# Appendix: Exact and Hartree–Fock energies of the Moshinsky model near its instability

## Problem

Two electrons move in three dimensions in a model semiconductor quantum dot. They have an isotropic effective mass $m$, are confined by a parabolic well of frequency $\omega_0$, and interact through a harmonic pair potential:

$$
\hat H=\frac{1}{2}\sum_{i=1}^{2}\left(\frac{\hat{\mathbf p}_i^{2}}{m}+m\omega_0^2 r_i^2\right)+\frac{Km\omega_0^2}{2}\,r_{12}^2,\qquad r_{12}=|\mathbf r_1-\mathbf r_2| .
$$

This is the Moshinsky Hamiltonian. The dimensionless coupling $K$ is negative for repulsion. Take as assumed model parameters $m$ = 0.2 $m_e$ and $\hbar\omega_0$ = 5 meV; all numerical results are those of this model.

1. Find the exact ground-state energy $E$ and the range of $K$ in which a ground state exists.
2. Find the Hartree–Fock energy $E_{\rm HF}$, defined as the minimum over determinants with one spin-up and one spin-down electron, without requiring equal spatial orbitals.
3. Find the correlation energy $E_c=E-E_{\rm HF}$, its form at small $K$, and its limit as $K\to-1/2$.
4. Find the weight $W=|\langle\Phi|\Psi\rangle|^2$ of the Hartree–Fock state $\Phi$ in the exact state $\Psi$, and the root-mean-square electron separation in each state.
5. Evaluate these quantities at $K$ = −0.45. Follow the approach to the instability with $K$ = −0.1, −0.3, −0.49 and −0.499, and find the repulsive coupling at which $W=1/2$.

## Solution

### Units and notation

In the derivation, energies are measured in units of $\hbar\omega_0$ and lengths in units of $\ell=\sqrt{\hbar/(m\omega_0)}$. The Hamiltonian becomes

$$
\hat H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)+\tfrac12\left(r_1^2+r_2^2\right)+\tfrac K2\,r_{12}^2 .
$$

For $\gamma>0$, the oscillator $-\tfrac12\nabla^2+\tfrac12\gamma^2r^2$ has the normalized ground state

$$
g_\gamma(\mathbf r)=\left(\frac{\gamma}{\pi}\right)^{3/4}e^{-\gamma r^2/2},
$$

with energy $3\gamma/2$ and mean-square radius $\langle r^2\rangle=3/(2\gamma)$.

### 1. Exact ground state

Introduce $\mathbf R=(\mathbf r_1+\mathbf r_2)/\sqrt2$ and $\mathbf q=(\mathbf r_1-\mathbf r_2)/\sqrt2$. This transformation is orthogonal, so it preserves the volume element, the sum of the Laplacians and the sum of the squared radii. Since $r_{12}^2=2q^2$,

$$
\hat H=\left(-\tfrac12\nabla_R^2+\tfrac12R^2\right)+\left(-\tfrac12\nabla_q^2+\tfrac12(1+{2}K)\,q^2\right).
$$

For $K>-1/2$ both brackets are oscillators. The centre of mass has frequency 1 and the relative motion has frequency $s=\sqrt{1+{2}K}$. The ground state and its energy, with the unit restored, are

$$
\Psi=g_1(\mathbf R)\,g_s(\mathbf q),\qquad E=\tfrac32\left(1+\sqrt{1+{2}K}\right)\hbar\omega_0 . \tag{1}
$$

Exchanging the electrons reverses $\mathbf q$ and leaves $\Psi$ unchanged, so the accompanying spin function is the singlet.

At $K=-1/2$ the relative motion is free and has no normalizable ground state. For $K<-1/2$ its potential is an inverted parabola, and the energy is unbounded below. Equation (1) therefore holds for $K>-1/2$.

### 2. The Hartree–Fock state

Let the spin-up and spin-down electrons occupy normalized spatial orbitals $a$ and $b$. The exchange integral vanishes because the spin functions are orthogonal, so the energy of the determinant equals that of the product $a(\mathbf r_1)\,b(\mathbf r_2)$.

For each orbital $j=a,b$, define the centroid $\mathbf d_j=\langle\mathbf r\rangle_j$ and the variance $\sigma_j^2=\langle|\mathbf r-\mathbf d_j|^2\rangle_j$. In a product state,

$$
\langle r^2\rangle_j=\sigma_j^2+d_j^2,\qquad \langle r_{12}^2\rangle=\sigma_a^2+\sigma_b^2+|\mathbf d_a-\mathbf d_b|^2 .
$$

Put $w=\sqrt{1+K}$ and use $d_a^2+d_b^2=\tfrac12|\mathbf d_a+\mathbf d_b|^2+\tfrac12|\mathbf d_a-\mathbf d_b|^2$. The energy functional is then

$$
\mathcal E[a,b]=\sum_{j=a,b}\left(\tfrac12\langle p^2\rangle_j+\tfrac12w^2\sigma_j^2\right)+\tfrac14|\mathbf d_a+\mathbf d_b|^2+\tfrac{1+{2}K}{4}\,|\mathbf d_a-\mathbf d_b|^2 . \tag{2}
$$

Each term of the sum is the expectation value of an oscillator of frequency $w$ centred at $\mathbf d_j$. By the variational principle it is at least $3w/2$, and it reaches this value for the orbital $g_w(\mathbf r-\mathbf d_j)$. For $K>-1/2$ the last two terms of Eq. (2) are non-negative, and they vanish together when $\mathbf d_a=\mathbf d_b=0$. The minimum thus has both electrons in the same orbital, with singlet spin:

$$
\Phi=g_w(\mathbf r_1)\,g_w(\mathbf r_2),\qquad E_{\rm HF}=3\sqrt{1+K}\;\hbar\omega_0 . \tag{3}
$$

If $a=b$ is imposed from the start, the last term of Eq. (2) drops out. This restricted problem retains the finite minimum (3) for all $K>-1$, including couplings at which $\hat H$ has no ground state.

The instability appears when the two Gaussians are displaced oppositely. For $\mathbf d_a=-\mathbf d_b=\mathbf d$, Eq. (2) gives $\mathcal E=3w+(1+{2}K)\,d^2$. The stiffness against this displacement changes sign at $K=-1/2$, so the unrestricted Hartree–Fock problem becomes unstable at the same coupling as the exact one.

### 3. Correlation energy

Subtract Eq. (3) from Eq. (1). Because $2w^2=1+s^2$, we have $4w^2-(1+s)^2=(1-s)^2$, and hence

$$
\frac{E_c}{\hbar\omega_0}=\tfrac32\,(1+s-2w)=-\frac{3}{2}\,\frac{(1-s)^2}{1+s+2w}. \tag{4}
$$

The correlation energy is negative for every nonzero $K>-1/2$.

For $|K|<1/2$ the binomial series give

$$
s=1+K-\tfrac12K^2+\tfrac12K^3-\dots,\qquad w=1+\tfrac12K-\tfrac18K^2+\tfrac1{16}K^3-\dots
$$

The constant and linear terms cancel in Eq. (4), which leaves

$$
\frac{E_c}{\hbar\omega_0}=-\tfrac38K^2+\tfrac9{16}K^3+O(K^4). \tag{5}
$$

The leading term will be denoted $E_c^{(2)}=-\tfrac38K^2\hbar\omega_0$.

As $K\to-1/2$ from above, $s\to0$ and $w\to1/\sqrt2$. Both energies stay finite, and

$$
E\to\tfrac32\hbar\omega_0,\qquad E_{\rm HF}\to\tfrac{3}{\sqrt2}\hbar\omega_0,\qquad E_c\to-\tfrac32\left(\sqrt2-1\right)\hbar\omega_0 . \tag{6}
$$

### 4. Overlap and electron separation

Since $r_1^2+r_2^2=R^2+q^2$, the Hartree–Fock state also factorizes in the new coordinates: $\Phi=g_w(\mathbf R)\,g_w(\mathbf q)$. It assigns the single frequency $w$ to two motions whose frequencies in $\Psi$ are 1 and $s$. The overlap of two Gaussians is

$$
\langle g_\gamma|g_\delta\rangle=\frac{(\gamma\delta)^{3/4}}{\pi^{3/2}}\int_0^\infty4\pi r^2e^{-(\gamma+\delta)r^2/2}\,dr=\left(\frac{2\sqrt{\gamma\delta}}{\gamma+\delta}\right)^{3/2}.
$$

Define $f(x)=2\sqrt x/(1+x)$. Multiplying the overlaps for $\mathbf R$ and $\mathbf q$ and squaring gives

$$
W=f(w)^3\,f(s/w)^3=\left[\frac{4w\sqrt{s}}{(1+w)(s+w)}\right]^3. \tag{7}
$$

For $-1/2<K<0$, both $w$ and $s/w=\sqrt{2-1/(1+K)}$ lie between 0 and 1 and increase with $K$. The function $f$ increases on that interval, so $W$ falls monotonically from 1 as the repulsion grows. Near the instability, Eq. (7) has the asymptotic form

$$
W\simeq\left[4\left(2-\sqrt2\right)\right]^3(1+{2}K)^{3/4}\to0 . \tag{8}
$$

There is therefore a single repulsive coupling with $W=1/2$.

The root-mean-square separations $D=\langle r_{12}^2\rangle^{1/2}$ follow from $r_{12}^2=2q^2$ and the mean-square radius of $g_\gamma$:

$$
D=\ell\sqrt{3/s},\qquad D_{\rm HF}=\ell\sqrt{3/w}. \tag{9}
$$

### 5. Numerical values

The length unit is $\ell=\hbar/\sqrt{m\,\hbar\omega_0}$ = 8.73 nm. At $K$ = −0.45 the dimensionless frequencies are $s$ = 0.3162 and $w$ = 0.7416. Equations (1), (3) and (4) give

- $E=\tfrac32(1+s)\,\hbar\omega_0$ = 1.974 × 5 meV = 9.872 meV,
- $E_{\rm HF}=3w\,\hbar\omega_0$ = 2.225 × 5 meV = 11.124 meV,
- $E_c$ = -1.253 meV.

The leading term of Eq. (5) is $E_c^{(2)}$ = -0.380 meV, which is 30.3 % of the correlation energy.

In Eq. (7), the centre-of-mass factor is $f(w)^3$ = 0.967 and the relative-motion factor is $f(s/w)^3$ = 0.768, so $W$ = 0.742. Most of the lost weight comes from the relative motion. Equation (9) gives $D$ = 26.9 nm and $D_{\rm HF}$ = 17.6 nm: correlation holds the electrons farther apart.

The same formulas give the approach to the instability:

| $K$ | $E$ (meV) | $E_{\rm HF}$ (meV) | $E_c$ (meV) | $E_c^{(2)}$ (meV) | $W$ | $D$ (nm) | $D_{\rm HF}$ (nm) |
|---|---|---|---|---|---|---|---|
| −0.1 | 14.208 | 14.230 | -0.022 | -0.019 | 0.998 | 16.0 | 15.5 |
| −0.3 | 12.243 | 12.550 | -0.306 | -0.169 | 0.960 | 19.0 | 16.5 |
| −0.45 | 9.872 | 11.124 | -1.253 | -0.380 | 0.742 | 26.9 | 17.6 |
| −0.49 | 8.561 | 10.712 | -2.151 | -0.450 | 0.393 | 40.2 | 17.9 |
| −0.499 | 7.835 | 10.617 | -2.782 | -0.467 | 0.101 | 71.5 | 18.0 |

Solving $W=1/2$ numerically, with $w=\sqrt{(1+s^2)/2}$ in Eq. (7), gives $s$ = 0.183. The corresponding coupling is $K=(s^2-1)/2$ = −0.4832, where $E_c$ = −1.91 meV.

In the limit $K\to-1/2$, Eq. (6) gives $E\to$ 7.50 meV, $E_{\rm HF}\to$ 10.61 meV and $E_c\to$ −3.11 meV. The Hartree–Fock separation tends to 18.0 nm, while $D$ diverges as $(1+{2}K)^{-1/4}$. The Hartree–Fock energy error thus stays finite while, by Eq. (8), the weight of the Hartree–Fock determinant in the ground state goes to zero.

The weight $W$ falls toward zero on the left of the plot, where the correlation energy levels off. The horizontal axis is the square of $s$, which vanishes at the instability, and $E_c$ and its leading small-$K$ term are both divided by the limit −3.11 meV, so the curves do not depend on $m$ or $\omega_0$. At the marked coupling $K$ = −0.4832, where half the weight is lost, $E_c$ has reached 61 % of its limit, whereas the leading term reaches only about 15 % even at the instability.

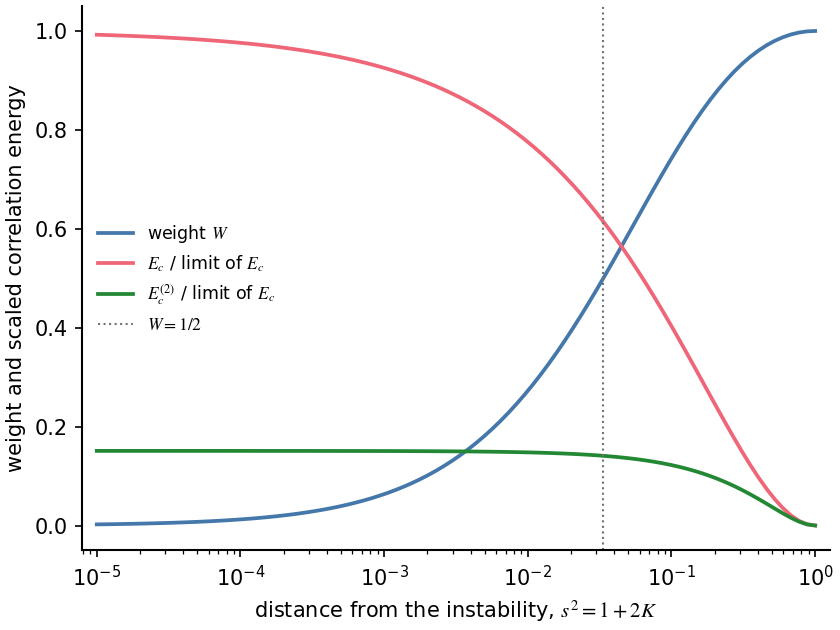

